Two copropagating edge channels at ν = 2: what is the electron spectral function, and where does the quasiparticle go?

Question

The edge of a quantum Hall liquid at filling factor ν = 2 has two channels of opposite spin, s = ↑ and ↓. In my model both move towards +x with the same bare velocity v, and their densities are coupled by a contact interaction:

H = Σ_s ∫ dx :ψ_s†(−iħv ∂ₓ)ψ_s: + g ∫ dx n_↑ n_↓,  n_s = :ψ_s†ψ_s:.

The colons mean that the value in the Fermi sea is subtracted. Wave numbers are measured from the Fermi point of each channel, and energies from the chemical potential. The dispersion is linear without bound, the temperature is zero, and there is neither disorder nor tunnelling between the channels. The assumed parameters of the model are v = 100 nm/ps and g = 250 meV·nm. In these units ħ = 0.6582 meV·ps.

(a) What are the velocities of the collective modes? If a ↑ electron is injected as a narrow packet at x = 0, when do its charge and its spin arrive at d = 5000 nm?

(b) What are the one-electron Green function and the spectral function A(q,ω)? Between which energies does the spectral weight lie for q = 0.005 nm⁻¹?

(c) At this q, what fraction of the weight lies within δE = 0.02 meV of each threshold, and what fraction lies in a window of the same width at the centre? When does the probability of finding an added electron still in the state q first vanish?

I also have a conceptual difficulty. With both channels moving the same way, the interaction seems to leave the Fermi sea intact. The occupation would then jump from 1 to 0 at q = 0, which I would read as a quasiparticle weight Z = 1. How can the spectral function have no pole?

Answer

The Fermi sea is indeed the ground state, and the jump is 1. An added electron, however, shares its momentum between two modes of different velocity. Each way of sharing it has a different energy, so the spectral line spreads into a continuum. The steps below derive this and then return to the jump.

1. The Hamiltonian in terms of bosons

Put the edge on a ring of length L with antiperiodic boundary conditions:

ψ_s(x) = L^(−1/2) Σ_k c_s(k) e^(ikx),  k = (2π/L)(m + 1/2),

with m an integer. In the Fermi sea |0⟩ the states with k < 0 are filled. Let N_s count the electrons added to channel s. For p a positive multiple of 2π/L, define the density component

n_s(p) = Σ_k c_s†(k) c_s(k + p).

It lowers the total wave number by p and annihilates |0⟩. Its adjoint creates a particle–hole pair in pL/2π different ways. This number is the commutator in the density algebra of a chiral channel with an unbounded band:

[n_s(p), n_s†(p′)] = (pL/2π) δ_pp′.

Densities of different channels commute. Hence b_s(p) = √(2π/pL) n_s(p) are canonical boson operators. The interaction becomes

H_int = (g/L) N_↑N_↓ + (g/L) Σ_(p>0) [n_↑†(p) n_↓(p) + n_↓†(p) n_↑(p)].  (1)

For a linear dispersion, Kronig's identity writes the kinetic energy of channel s as Σ_(p>0) ħvp b_s†b_s + πħvN_s²/L. With the velocity w = g/(2πħ), the sum of the two parts is

H = Σ_(p>0) ħp [v(b_↑†b_↑ + b_↓†b_↓) + w(b_↑†b_↓ + b_↓†b_↑)] + H_N,

H_N = (πħ/L) [v(N_↑² + N_↓²) + 2wN_↑N_↓].

There are no terms b†b†: two right-moving bosons cannot be created with zero total momentum. A rotation therefore diagonalises H. With the charge mode b_ρ = (b_↑ + b_↓)/√2 and the spin mode b_σ = (b_↑ − b_↓)/√2,

H = Σ_(p>0) ħp (u_ρ b_ρ†b_ρ + u_σ b_σ†b_σ) + H_N,

u_ρ = v + w,  u_σ = v − w.  (2)

Take 0 < w < v. Then every boson costs positive energy, and H_N is positive unless both N_s vanish. The ground state is the boson vacuum with N_↑ = N_↓ = 0, which is |0⟩, as you suspected.

2. Charge and spin arrive separately: part (a)

Introduce a short regulating length a and the fields

φ_s(x) = −i Σ_(p>0) √(2π/pL) e^(−ap/2) [b_s(p) e^(ipx) − b_s†(p) e^(−ipx)].

The limit L → ∞ is taken first and a → 0 afterwards. At fixed N_s the term H_N then drops out, and the densities are n_s = ∂ₓφ_s/2π.

By (2), b_ρ(p) evolves with the factor e^(−ipu_ρt) and b_σ(p) with e^(−ipu_σt). The combinations

φ_ρ = (φ_↑ + φ_↓)/√2,  φ_σ = (φ_↑ − φ_↓)/√2

are thus functions of x − u_ρt and x − u_σt respectively. The sum n_↑ + n_↓ moves rigidly at u_ρ, and the difference n_↑ − n_↓ moves rigidly at u_σ. An injected ↑ electron with density profile χ(x), normalised to 1, evolves into

⟨n_↑⟩ = ½ [χ(x − u_ρt) + χ(x − u_σt)],

⟨n_↓⟩ = ½ [χ(x − u_ρt) − χ(x − u_σt)].

The fast pulse holds half an electron in each channel, so it carries the whole charge and no spin. The slow pulse holds +½ in ↑ and −½ in ↓, so it carries no charge and the spin ħ/2.

With the data,

w = (250 meV·nm)/(2π × 0.6582 meV·ps) = 60.4 nm/ps,

which satisfies 0 < w < v. The mode velocities are

u_ρ = 160.4 nm/ps,  u_σ = 39.6 nm/ps.

The charge arrives at d/u_ρ = 31.2 ps and the spin at d/u_σ = 126.4 ps, a delay of 95 ps.

3. The Green function

In the same limits, the bosonisation identity for a right-moving channel reads

ψ_s(x) = F_s (2πa)^(−1/2) exp[iφ_s(x)].

The unitary Klein factor F_s lowers N_s by one. Its time dependence comes from H_N and drops out, so it cancels against F_s† in the correlators below.

For either mode, with velocity u and y = x − ut, the vacuum correlator is

D(y) = ⟨φ(x,t) φ(0,0)⟩ − ⟨φ(0,0)²⟩ = ∫₀^∞ (dp/p) e^(−ap) (e^(ipy) − 1) = ln[a/(a − iy)].

The last step holds because both sides vanish at y = 0 and have the derivative i/(a − iy).

For operators X and Y linear in the bosons, the vacuum average obeys

⟨e^(iX) e^(−iY)⟩ = exp(⟨XY⟩ − ½⟨X²⟩ − ½⟨Y²⟩).

Now φ_↑ = (φ_ρ + φ_σ)/√2, and the two modes are independent. Each therefore contributes D/2 to the exponent:

C(x,t) = ⟨ψ_↑(x,t) ψ_↑†(0,0)⟩ = (1/2πa) exp[½D(x − u_ρt) + ½D(x − u_σt)].

Inserting D gives

C(x,t) = (1/2π) [a − i(x − u_ρt)]^(−1/2) [a − i(x − u_σt)]^(−1/2).  (3)

Each square root is taken on its principal branch. Reversing the operator order gives the hole correlator, ⟨ψ_↑†(0,0) ψ_↑(x,t)⟩ = C*(x,t). The ↓ channel has the same correlators, since the sign of φ_σ does not enter them.

The time-ordered Green function of the right movers, G_R = −i⟨Tψ_↑(x,t) ψ_↑†(0,0)⟩, equals −iC for t > 0 and iC* for t < 0. Both cases are contained in

G_R(x,t) = (1/2π) (x − u_ρt + ia sgn t)^(−1/2) (x − u_σt + ia sgn t)^(−1/2).  (4)

For g = 0 the two factors merge into the free-fermion pole at x = vt. For g > 0 that pole is split into two branch points, which travel with the charge and spin pulses.

4. The spectral function: part (b)

Use the convention

A(q,ω) = (1/2π) ∫ dx ∫ dt e^(iωt − iqx) [C(x,t) + C*(x,t)],

in which a free electron has A = δ(ω − vq). Then A has the unit of time, and A/ħ is the weight per unit energy.

The Gamma-function integral

(a − iy)^(−1/2) = ∫₀^∞ dk (πk)^(−1/2) e^(−ak + iky)

turns each factor of (3) into a superposition of plane waves with positive wave number. Call these wave numbers k_ρ and k_σ. The integrals over x and t each give 2π times a delta function, and these factors cancel the 1/2π in (3) and the 1/2π in the definition of A. For a → 0 the term C contributes

∫₀^∞ dk_ρ ∫₀^∞ dk_σ δ(q − k_ρ − k_σ) δ(ω − u_ρk_ρ − u_σk_σ) / [π√(k_ρk_σ)].

The delta functions express the sharing of momentum and energy between the modes. Since u_ρ − u_σ = 2w, they fix

k_ρ = (ω − u_σq)/(2w),  k_σ = (u_ρq − ω)/(2w),

and supply the Jacobian factor 1/(2w). Both wave numbers must be positive, which requires q > 0 and u_σq < ω < u_ρq. The factors 2w cancel, leaving

A(q,ω) = 1 / [π√((ω − u_σq)(u_ρq − ω))]  (5)

between the thresholds u_σq and u_ρq, and zero outside. The term C* gives the same expression with (q,ω) replaced by (−q,−ω). That replacement leaves (5) unchanged, so the formula also describes the hole continuum at q < 0, which lies at negative ω.

At the lower threshold for q > 0, all the momentum is in the spin mode. At the upper one, all of it is in the charge mode. For q = 0.005 nm⁻¹ the threshold energies are

E_σ = ħu_σq = 0.130 meV,  E_ρ = ħu_ρq = 0.528 meV.

The continuum is centred on the free-electron energy ħvq = 0.329 meV and has the width

W = 2ħwq = gq/π = (250 meV·nm)(0.005 nm⁻¹)/π = 0.398 meV.

The spectral function diverges as an inverse square root at both ends. At the centre, where the free electron had its line, it has its minimum, A/ħ = 2/(πW) = 1.60 meV⁻¹.

5. Weights and survival probability: part (c)

For q > 0, substitute ω = vq − wq cos θ with 0 < θ < π. The square root in (5) becomes wq sin θ, so

A dω = dθ/π.  (6)

The total weight is 1, and the continuum exhausts the sum rule set by the fermion anticommutator. Because (ħω − E_σ)/W = sin²(θ/2), the weight below an energy E inside the continuum is

P(E) = (2/π) arcsin √((E − E_σ)/W).

An undamped quasiparticle would put a term Zδ(ω − ω₀) into A, and hence a step of height Z into P. But P rises continuously from 0 to 1, so there is no such term.

The weight climbs steeply at both thresholds but never jumps, as the plot of P(E) shows for three couplings at q = 0.005 nm⁻¹ and v = 100 nm/ps. For g = 250 meV·nm the rise extends from E_σ = 0.130 meV to E_ρ = 0.528 meV. The weaker couplings compress the same shape around ħvq = 0.329 meV, and the unit step of the free electron is recovered only as g → 0.

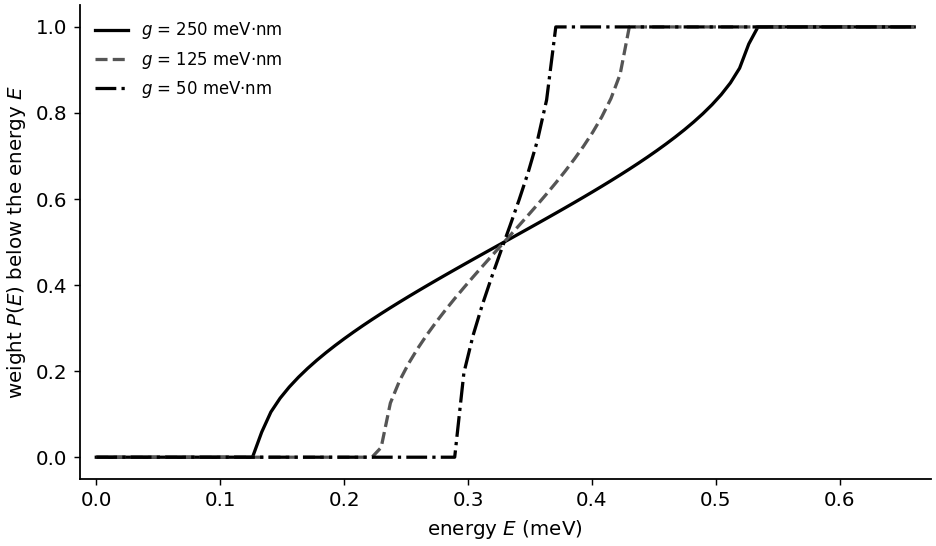

A damped quasiparticle would be a pole of the retarded Green function, continued into the lower half-plane. For a complex frequency z in the upper half-plane, (6) gives

G_ret(q,z) = ∫ dω A(q,ω)/(z − ω) = (1/π) ∫₀^π dθ/(z − vq + wq cos θ) = 1/[√(z − u_σq) √(z − u_ρq)].

This expression has a branch cut between the thresholds, and continuing it through the cut gives the same expression with the opposite sign. It has no pole on either sheet, so Z = 0.

For the given window, δE/W = 0.0503. By the symmetry of (5) about its centre, the weight within δE of either threshold is

(2/π) arcsin √(δE/W) = 0.144.

The central window corresponds to |cos θ| < δE/W and holds

(2/π) arcsin(δE/W) = 0.0320.

Each threshold window thus holds 4.5 times as much weight as the central one.

The amplitude for an electron added at time zero to be found in the same state q at time t is the Fourier transform of A. By (6) and the integral representation of the Bessel function J₀,

S(t) = ∫ dω A(q,ω) e^(−iωt) = e^(−ivqt) (1/π) ∫₀^π dθ e^(iwqt cos θ) = e^(−ivqt) J₀(wqt).

The survival probability is J₀²(wqt), and it tends to zero at long times. The first zero of J₀ is at 2.405, and wq = 0.302 ps⁻¹. The probability therefore first vanishes at

t₀ = 2.405/(0.302 ps⁻¹) = 7.96 ps.

6. A check without bosons

According to (6), the mean energy is ħvq. The average of cos²θ is ½, so the energy variance is

(ΔE)² = (ħwq)²/2,  ΔE = 0.141 meV.

The same result follows directly from the fermions. The state c_↑†(q)|0⟩ is an eigenstate of the kinetic energy with eigenvalue ħvq, and (1) acts on it as

H_int c_↑†(q)|0⟩ = (g/L) Σ_(0<p<q) c_↑†(q − p) n_↓†(p)|0⟩.

The electron hands the wave number p to a particle–hole pair in the other channel, and the Pauli principle restricts p to values below q. The terms are orthogonal to one another and to the initial state, so the mean energy stays ħvq. Each state in the sum has squared norm pL/2π. For L → ∞ the variance is therefore

(g/L)² Σ_(0<p<q) pL/2π → (g/2π)² ∫₀^q p dp = (ħwq)²/2,

in agreement with (5).

7. Why the jump is not Z

The occupation of the state q is the weight of A at negative frequency. For q < 0 the whole continuum lies below the chemical potential, and the occupation is 1. For q > 0 the whole continuum lies above it, and the occupation is 0. The jump measures all the weight that crosses the chemical potential as q passes through zero, whether that weight belongs to a pole or to a continuum.

To identify the jump with Z, you need the further premise that this weight sits in a peak that becomes narrow compared with its own energy as q → 0. In this model the ratio of width to mean energy is

ΔE/(ħvq) = w/(√2 v) = 0.427,

independent of q. The continuum shrinks towards the Fermi point with its shape unchanged, so the occupation has a unit jump while the spectral function has no quasiparticle pole at any q ≠ 0.